# Phase shift and t-matrix of a spherical site in Dirac theory

## Problem 1. The radial equations

**Lecturer:** We use Hartree atomic units, $\hbar = m_e = 1$, with lengths in bohr and energies in hartree. The speed of light $c$ is then the inverse fine-structure constant, 137.036. One electron moves in a fixed potential energy $V(r)$ that is real, spherical, bounded and piecewise continuous, and that vanishes for $r > R$. There is no magnetic field. The energy $E$ is counted from the rest energy $c^2$, and we take $E > 0$. In the standard representation the Dirac equation couples an upper two-spinor $\psi_+$ to a lower one $\psi_-$:

$$c\,\boldsymbol\sigma\cdot\hat{\mathbf p}\,\psi_- = (E-V)\,\psi_+ ,\qquad c\,\boldsymbol\sigma\cdot\hat{\mathbf p}\,\psi_+ = (E-V+2c^2)\,\psi_- . \tag{1}$$

Here $\boldsymbol\sigma$ holds the Pauli matrices and $\hat{\mathbf p} = -i\nabla$. Reduce this pair to two ordinary differential equations.

### Solution

**Student:** The potential is spherical, so why not give both spinors the same orbital quantum number $l$?

**Lecturer:** Because $\boldsymbol\sigma\cdot\hat{\mathbf p}$ is odd under inversion, which gives $\psi_+$ and $\psi_-$ opposite parity. It commutes with the total angular momentum, so the two do share its quantum numbers $J$ and $\mu$. Couple $l$ and the spin to a spin spherical harmonic $\chi_{\kappa\mu}$, labelled by $\kappa = l$ for $J = l-1/2$ and by $\kappa = -l-1$ for $J = l+1/2$. Then $\kappa$ is a nonzero integer and $J = |\kappa|-1/2$. The partner with the same $J$ and opposite parity is $\chi_{-\kappa\mu}$, whose orbital quantum number is

$$\bar l = l - S_\kappa ,\qquad S_\kappa = \operatorname{sign}\kappa .$$

With $\mathbf L$ the orbital angular momentum, $\boldsymbol\sigma\cdot\mathbf L$ has on $\chi_{\kappa\mu}$ the eigenvalue $J(J+1) - l(l+1) - 3/4 = -\kappa-1$. Put $\sigma_r = \boldsymbol\sigma\cdot\mathbf r/r$ and fix the phases by $\sigma_r\chi_{\kappa\mu} = -\chi_{-\kappa\mu}$. The identity $\boldsymbol\sigma\cdot\hat{\mathbf p} = -i\sigma_r(\partial_r - \boldsymbol\sigma\cdot\mathbf L/r)$ then gives, for any radial function $g$,

$$\boldsymbol\sigma\cdot\hat{\mathbf p}\; g\,\chi_{\kappa\mu} = i\left(g' + \frac{1+\kappa}{r}\,g\right)\chi_{-\kappa\mu} .$$

A prime denotes the derivative with respect to a function's argument. Insert $\psi_+ = g(r)\chi_{\kappa\mu}$ and $\psi_- = i f(r)\chi_{-\kappa\mu}$ in (1):

$$g' + \frac{1+\kappa}{r}\,g = \frac{E-V+2c^2}{c}\,f ,\qquad f' + \frac{1-\kappa}{r}\,f = -\frac{E-V}{c}\,g . \tag{2}$$

**Student:** The factor $i$ in front of $f$ looks arbitrary.

**Lecturer:** It is a convention, and it makes the coefficients of (2) real. Near the origin the terms in $1/r$ dominate, so the pair $(rg, rf)$ has two independent behaviours, with leading powers $r^{|\kappa|}$ and $r^{-|\kappa|}$. The second is not square integrable there. The remaining solution, called regular, is unique up to a constant factor, and we can choose it real.

## Problem 2. The waves outside the sphere

**Lecturer:** Solve (2) for $V = 0$. Use the spherical Bessel and Neumann functions, with the signs $j_0(u) = \sin u/u$ and $n_0(u) = -\cos u/u$. Show that you obtain two independent solutions.

### Solution

**Student:** I try $g = z_l(pr)$, where $z$ stands for $j$ or $n$, and I expect $p = \sqrt{2E}$.

**Lecturer:** Leave $p$ open, since the equations determine it. The Bessel recurrences are $z_l' + (l+1)z_l/u = z_{l-1}$ and $z_l' - l z_l/u = -z_{l+1}$. The first belongs to $\kappa = l$ and the second to $\kappa = -l-1$, so they combine into

$$z_l'(u) + \frac{1+\kappa}{u}\,z_l(u) = S_\kappa\, z_{\bar l}(u) . \tag{3}$$

The first of equations (2) now gives $f = \eta\, z_{\bar l}(pr)$ with $\eta = S_\kappa cp/(E+2c^2)$. For the second, replace $\kappa$ by $-\kappa$ in (3), which exchanges $l$ and $\bar l$ and reverses $S_\kappa$. Its left side becomes $-S_\kappa\eta p\, z_l$ and its right side is $-E z_l/c$. They agree if $S_\kappa\eta p = E/c$. Taking $p > 0$, we have

$$p^2 = 2E + \frac{E^2}{c^2} ,\qquad \eta = \frac{S_\kappa\, c\,p}{E+2c^2} . \tag{4}$$

**Student:** So my guess misses the term $E^2/c^2$. Where does that come from?

**Lecturer:** The first relation in (4) is $(E+c^2)^2 = c^2p^2 + c^4$ rearranged, and your guess is its limit for $c \to \infty$. The second gives $\eta^2 = E/(E+2c^2)$, so the lower component vanishes in that limit.

**Student:** But $n_l$ diverges at the origin. Why may we keep it?

**Lecturer:** The region $r > R$ does not contain the origin. For independence, insert (3) in the Wronskian $j_l n_l' - n_l j_l' = 1/u^2$. The terms in $1+\kappa$ cancel and leave

$$j_l(u)\, n_{\bar l}(u) - n_l(u)\, j_{\bar l}(u) = \frac{S_\kappa}{u^2} . \tag{5}$$

This is nonzero, so the pairs $(j_l, \eta j_{\bar l})$ and $(n_l, \eta n_{\bar l})$ span the solutions outside.

## Problem 3. The phase shift

**Lecturer:** Suppose the real regular solution has been found inside the sphere, with values $g$ and $f$ at $r = R$. Outside, write it with a real amplitude $A$ as

$$g(r) = A\,[\,j_l(pr)\cos\delta_\kappa - n_l(pr)\sin\delta_\kappa] ,\qquad f(r) = A\eta\,[\,j_{\bar l}(pr)\cos\delta_\kappa - n_{\bar l}(pr)\sin\delta_\kappa] . \tag{6}$$

At large distance $g(r)$ approaches $A\sin(pr - l\pi/2 + \delta_\kappa)/(pr)$, so $\delta_\kappa$ is the phase shift against the free wave. Find it.

### Solution

**Student:** I match $g$ and $g'$ at $R$, as for the Schrödinger equation.

**Lecturer:** Integrate (2) across a thin shell around $R$. Since $V$ is bounded, the integrals of the terms without derivatives vanish with the thickness of the shell, so $g$ and $f$ are continuous. If $V$ jumps at $R$, the right side of the first equation jumps, and $g'$ jumps with it wherever $f \neq 0$. The quantities to match are therefore $g$ and $f$.

Put $x = pR$, evaluate (6) at $R$, and form the combinations that remove the cosine and the sine in turn. With (5) and $S_\kappa\eta = |\eta|$ they are

$$f j_l(x) - \eta g\, j_{\bar l}(x) = -\frac{A|\eta|}{x^2}\sin\delta_\kappa ,\qquad f n_l(x) - \eta g\, n_{\bar l}(x) = -\frac{A|\eta|}{x^2}\cos\delta_\kappa . \tag{7}$$

Their quotient is

$$\boxed{\;\tan\delta_\kappa = \frac{f\, j_l(pR) - \eta\, g\, j_{\bar l}(pR)}{f\, n_l(pR) - \eta\, g\, n_{\bar l}(pR)}\;} \tag{8}$$

**Student:** I see no potential in that formula, and I never normalised the inner solution.

**Lecturer:** A common factor of $g$ and $f$ cancels, so the normalisation drops out. The potential enters through the ratio of $f$ to $g$ at the surface. Two potentials that give the same ratio at some energy have the same phase shift at that energy.

**Student:** Could the quotient be $0/0$?

**Lecturer:** By (7) that would require $A = 0$, hence $g = f = 0$ at $R$. A solution of the linear system (2) that vanishes at one radius vanishes everywhere, so this does not happen. Equation (8) thus fixes $\delta_\kappa$ modulo $\pi$, and adding $\pi$ amounts to reversing the sign of $A$. Since (6) holds at every radius beyond $R$, matching farther out returns the same phase shift.

## Problem 4. The t-matrix

**Lecturer:** The Hankel function $h_l = j_l + i n_l$ approaches $-i\,e^{i(u - l\pi/2)}/u$ at large $u$, which is an outgoing wave for the time factor $e^{-iEt}$. Define $t_\kappa$ by normalising the regular solution so that outside it is a free wave plus an outgoing one:

$$g(r) = j_l(pr) - ip\,t_\kappa\, h_l(pr) ,\qquad f(r) = \eta\,[\,j_{\bar l}(pr) - ip\,t_\kappa\, h_{\bar l}(pr)] . \tag{9}$$

Express $t_\kappa$ through $\delta_\kappa$.

### Solution

**Student:** Equation (6) is real and (9) is complex. How can they be the same solution?

**Lecturer:** The equations are linear, so $A$ may be given a complex value. Comparing the coefficients of $j_l$ and of $n_l$ yields

$$A\cos\delta_\kappa = 1 - ip\,t_\kappa ,\qquad -A\sin\delta_\kappa = p\,t_\kappa .$$

Add $i$ times the second equation to the first. This gives $A e^{-i\delta_\kappa} = 1$, and the second equation then reads

$$\boxed{\;t_\kappa = -\frac{1}{p}\,\sin\delta_\kappa\; e^{i\delta_\kappa}\;} \tag{10}$$

The lower component has the same two coefficients, so it imposes no further condition.

**Student:** The phase shift was ambiguous by $\pi$, so this looks ambiguous too. And why call one number a matrix?

**Lecturer:** Adding $\pi$ reverses both the sine and the exponential, and their product stays the same. The matrix has rows and columns labelled by $(\kappa,\mu)$. Equations (2) couple no two such labels and do not contain $\mu$, so the matrix is diagonal, with each $t_\kappa$ repeated $2J+1 = 2|\kappa|$ times.

**Student:** You have added an outgoing wave to a free wave. Have you created particles?

**Lecturer:** Write $j_l = (h_l + h_l^*)/2$. Then (9) becomes $g = [h_l^* + (1 - 2ipt_\kappa)h_l]/2$, and (10) gives $1 - 2ipt_\kappa = e^{2i\delta_\kappa}$. The phase shift is real, so the incoming and outgoing amplitudes have equal modulus and carry equal flux. Equivalent forms of this statement are

$$\frac{1}{t_\kappa} = -p\cot\delta_\kappa + ip ,\qquad \operatorname{Im} t_\kappa = -p\,|t_\kappa|^2 , \tag{11}$$

where the first needs $t_\kappa \neq 0$.

## Problem 5. The t-matrix as an integral

**Student:** I would have defined a t-matrix as the matrix element of $V$ between the free wave and the full wave. Is yours the same thing?

**Lecturer:** Make that the problem. Let $g_0 = j_l(pr)$ and $f_0 = \eta j_{\bar l}(pr)$ be the free wave, and let $g$ and $f$ be normalised as in (9). Relate $t_\kappa$ to the integral of $V(g_0 g + f_0 f)\,r^2$.

### Solution

**Lecturer:** Consider $W = r^2(g_0 f - f_0 g)$. Differentiate it, using (2) with $V$ for the full wave and without $V$ for the free one. The terms in $1/r$ cancel the derivative of $r^2$, and the terms in $E$ and $2c^2$ cancel in pairs. What remains is

$$W' = \frac{r^2}{c}\,V\,(g_0 g + f_0 f) .$$

Both waves are regular, so $W(0) = 0$. At the surface, (9) and (5) give

$$W(R) = R^2\,\eta\, p\, t_\kappa\,\frac{S_\kappa}{p^2R^2} = \frac{c\,t_\kappa}{E+2c^2} .$$

Integration from the origin to $R$ therefore yields

$$t_\kappa = \left(2 + \frac{E}{c^2}\right)\int_0^R V\,(g_0 g + f_0 f)\,r^2\,dr . \tag{12}$$

**Student:** Then the two definitions differ.

**Lecturer:** They differ by the factor $2 + E/c^2$, which tends to $2$ for $c \to \infty$ in these units. Equation (12) also explains the minus sign in (10). To first order in $V$, replace the full wave by the free one, so that the integrand becomes $V(g_0^2 + f_0^2)r^2$. An attractive potential then gives a negative $t_\kappa$. To the same order $t_\kappa = -\delta_\kappa/p$ on the branch that starts from zero, so the phase shift is positive.

## Problem 6. The square well

**Lecturer:** Take $V = -V_0$ for $r < R$, with $V_0 > 0$. Find $\delta_\kappa$, its nonrelativistic limit, and the difference between the two channels $\kappa = l$ and $\kappa = -l-1$ for $l \geq 1$.

### Solution

**Student:** Inside, Problem 2 applies with $E + V_0$ in place of $E$, and regularity excludes the Neumann function. So $g = j_l(qr)$ and $f = \eta_{\rm in}\, j_{\bar l}(qr)$, with

$$q^2 = 2(E+V_0) + \frac{(E+V_0)^2}{c^2} ,\qquad \eta_{\rm in} = \frac{S_\kappa\, c\,q}{E+V_0+2c^2} .$$

**Lecturer:** Introduce the abbreviations

$$y = qR ,\qquad \rho = \frac{E+2c^2}{E+V_0+2c^2} ,\qquad \gamma = \frac{\eta_{\rm in}}{\eta} = \rho\,\frac{q}{p} .$$

Dividing the numerator and the denominator of (8) by $\eta$ gives

$$\tan\delta_\kappa = \frac{\gamma\, j_{\bar l}(y)\, j_l(x) - j_l(y)\, j_{\bar l}(x)}{\gamma\, j_{\bar l}(y)\, n_l(x) - j_l(y)\, n_{\bar l}(x)} . \tag{13}$$

**Student:** The potential is flat inside and outside, and $g$ is built from the same Bessel functions for both values of $J$. I claim that the two channels have the same phase shift.

**Lecturer:** The pieces are the same, but they are joined differently. Suppose $j_l(y) \neq 0$, and let $\lambda = Rg'/g$ just outside the surface. There the first of equations (2) and the recurrence (3) give

$$f = \frac{c\,g\,(\lambda + 1 + \kappa)}{R(E+2c^2)} ,\qquad \eta\, z_{\bar l}(x) = \frac{c\,[\,x z_l'(x) + (1+\kappa) z_l(x)]}{R(E+2c^2)} .$$

The terms in $1+\kappa$ cancel in (8), which becomes

$$\tan\delta_\kappa = \frac{N}{D} ,\qquad N = x j_l'(x) - \lambda j_l(x) ,\qquad D = x n_l'(x) - \lambda n_l(x) . \tag{14}$$

Just inside, $f$ has the same form, with $y j_l'(y)/j_l(y)$ in place of $\lambda$ and $E + V_0$ in place of $E$. Continuity of $f/g$ then requires

$$\lambda_\kappa = \rho\,\frac{y\, j_l'(y)}{j_l(y)} - (1-\rho)(1+\kappa) . \tag{15}$$

The last term distinguishes the channels: $\lambda_{-l-1} - \lambda_l = (2l+1)(1-\rho)$. Since $1-\rho = V_0/(E+V_0+2c^2)$, this spin-orbit difference is produced by the step of the potential at $R$.

**Student:** Which channel gains phase?

**Lecturer:** The Wronskian gives $j_l D - n_l N = 1/x$. Differentiating (14) at fixed $x$, we find

$$\frac{\partial\delta_\kappa}{\partial\lambda} = \frac{n_l N - j_l D}{N^2 + D^2} = -\frac{1}{x\,(N^2 + D^2)} < 0 . \tag{16}$$

The channel $J = l-1/2$ has the smaller $\lambda$, so it has the larger phase shift when the branch is followed continuously from one value of $\lambda$ to the other.

Your claim holds in the limit $c \to \infty$ at fixed $E$, $V_0$ and $R$. Then $\rho \to 1$, and (15) loses its dependence on $\kappa$ and states that $g'/g$ is continuous, which is the Schrödinger matching condition. The nonrelativistic phase shift $\delta_l^{\rm nr}$ is thus (13) with $p = \sqrt{2E}$, $q = \sqrt{2(E+V_0)}$ and $\gamma = q/p$.

## Problem 7. A resonance and its splitting

**Lecturer:** Call $E_\kappa$ a resonance energy if $\cot\delta_\kappa$ passes through zero there with negative slope, and define the width $\Gamma$ by writing that slope as $-2/\Gamma$. Find $t_\kappa$ near $E_\kappa$. For the square well, find the separation of the resonances $\kappa = l$ and $\kappa = -l-1$ to first order in $1-\rho$.

### Solution

**Student:** The denominator of (8) vanishes at $E_\kappa$. Doesn't the t-matrix diverge?

**Lecturer:** The tangent diverges, but (11) gives $t_\kappa = -i/p$, which has the largest modulus that (10) allows at that energy. Expand $\cot\delta_\kappa$ to first order in $E - E_\kappa$ and insert it in (11):

$$t_\kappa \approx \frac{1}{p}\,\frac{\Gamma/2}{E - E_\kappa + i\Gamma/2} . \tag{17}$$

In this expansion $p^2|t_\kappa|^2$ is a Lorentzian of full width $\Gamma$ at half maximum. At its centre the phase shift rises with slope $d\delta_\kappa/dE = 2/\Gamma$.

**Student:** For the separation I would have to solve (13) twice and subtract.

**Lecturer:** To first order, one solution suffices. At the resonance of $\kappa = l$ we have $D = 0$, so $j_l D - n_l N = 1/x$ gives $N = -1/[x\, n_l(x)]$. Equation (16) reduces to $\partial\delta_\kappa/\partial\lambda = -x\, n_l(x)^2$. At this energy the partner channel therefore falls short of resonance by the phase $(2l+1)(1-\rho)\,x\, n_l(x)^2$. It makes up that phase at the rate $2/\Gamma$, because the difference between the two slopes affects the result in second order. Hence

$$E_{-l-1} - E_l \approx \frac{\Gamma}{2}\,(2l+1)(1-\rho)\,x\, n_l(x)^2 , \tag{18}$$

with $\Gamma$, $\rho$ and $x$ taken at $E_l$.

## Problem 8. A square well for a gold site

**Lecturer:** Represent a gold site by a sphere of assumed radius $R =$ 3 bohr, or 1.59 Å, holding a square well of assumed depth $V_0 =$ 1 hartree, or 27.2 eV. Both are parameters of a model, and the results below are the model's. Compute the s, p and d phase shifts and t-matrix elements at $E =$ 0.5 hartree. Then locate the d resonances between 0.04 and 0.1 hartree.

### Solution

**Student:** Equation (4) gives $p =$ 1.000007 per bohr, and inside the well $q =$ 1.732085 per bohr. Thus $x =$ 3.000020, $y =$ 5.196256 and $\gamma =$ 1.732028. I take $\delta_\kappa$ from (13), on the branch between $-\pi/2$ and $\pi/2$. From (10), the real part of $t_\kappa$ is $-\sin(2\delta_\kappa)/(2p)$ and the imaginary part is $-\sin^2\delta_\kappa/p$.

| Channel | $\kappa$ | $\bar l$ | $\delta_\kappa$ (rad) | $\delta_\kappa - \delta_l^{\rm nr}$ (rad) | Re $t_\kappa$ (bohr) | Im $t_\kappa$ (bohr) |
|---|---|---|---|---|---|---|
| $s_{1/2}$ | −1 | 1 | -0.690783 | 9.40 × 10⁻⁵ | 0.491071 | -0.405946 |
| $p_{1/2}$ | 1 | 0 | -1.348200 | 6.15 × 10⁻⁵ | 0.215315 | -0.951257 |
| $p_{3/2}$ | −2 | 2 | -1.348204 | 5.69 × 10⁻⁵ | 0.215311 | -0.951259 |
| $d_{3/2}$ | 2 | 1 | -1.095608 | 3.89 × 10⁻⁵ | 0.406815 | -0.790683 |
| $d_{5/2}$ | −3 | 3 | -1.095612 | 3.48 × 10⁻⁵ | 0.406812 | -0.790686 |

All five phase shifts are negative, although the well is attractive. Doesn't that contradict Problem 5?

**Lecturer:** That statement was of first order in $V$ and referred to the branch that starts from zero. Equation (13) contains all orders and fixes the phase modulo $\pi$, so you may add $\pi$ to each phase without changing any $t_\kappa$. The ordering predicted by (16) does appear: $p_{1/2}$ exceeds $p_{3/2}$ by 4.55 × 10⁻⁶ rad, and $d_{3/2}$ exceeds $d_{5/2}$ by 4.06 × 10⁻⁶ rad.

**Student:** I want a check that uses the wave inside the well.

**Lecturer:** Use (12). With the normalisation (9), the inner solution is your pair from Problem 6 multiplied by $e^{i\delta_\kappa}[\,j_l(x)\cos\delta_\kappa - n_l(x)\sin\delta_\kappa]/j_l(y)$. For $d_{3/2}$, numerical integration gives $t_\kappa e^{-i\delta_\kappa} =$ 0.889200 bohr. Equation (10) gives $-\sin\delta_\kappa/p =$ 0.889200 bohr.

**Student:** For the resonances I find the zeros of the denominator of (13). They lie at 1.82930 eV for $d_{3/2}$ and at 1.82955 eV for $d_{5/2}$. Both are below the nonrelativistic zero at 1.82978 eV. The slope of $\cot\delta_\kappa$ for $d_{3/2}$ is negative and gives $\Gamma =$ 0.426 eV.

**Lecturer:** At that resonance $x =$ 1.100 and $1-\rho =$ 2.66 × 10⁻⁵, so (18) predicts a separation of 0.248 meV. The difference of your two roots is 0.248 meV, which is the fraction 5.82 × 10⁻⁴ of the width.

**Student:** May I quote that as the spin-orbit splitting of gold?

**Lecturer:** No, it belongs to the flat well with the assumed radius and depth, and by (15) all of it comes from the step at $R$. In this model the $d_{3/2}$ element of the t-matrix reaches $-i/p$, of modulus 2.73 bohr, at 1.829 eV. The $d_{5/2}$ element reaches its own value $-i/p$ at an energy 0.248 meV higher.

The $d_{3/2}$ resonance appears as a lopsided peak of height 1 at 0.0672 hartree when $p^2|t_\kappa|^2$ is plotted against $E$ for $R =$ 3 bohr and $V_0 =$ 1 hartree. The Lorentzian of (17), with $\Gamma =$ 0.0156 hartree, matches it at the centre, but the full result (13) falls off faster on the low-energy side and more slowly on the high-energy side. The $d_{5/2}$ peak, displaced by only 5.82 × 10⁻⁴ of the width, would be indistinguishable on this scale and is not drawn.

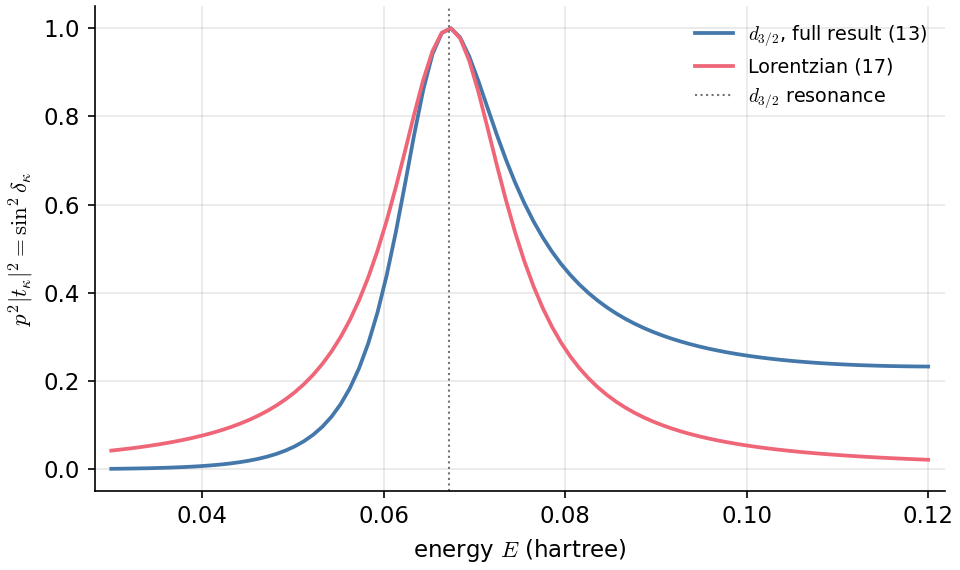

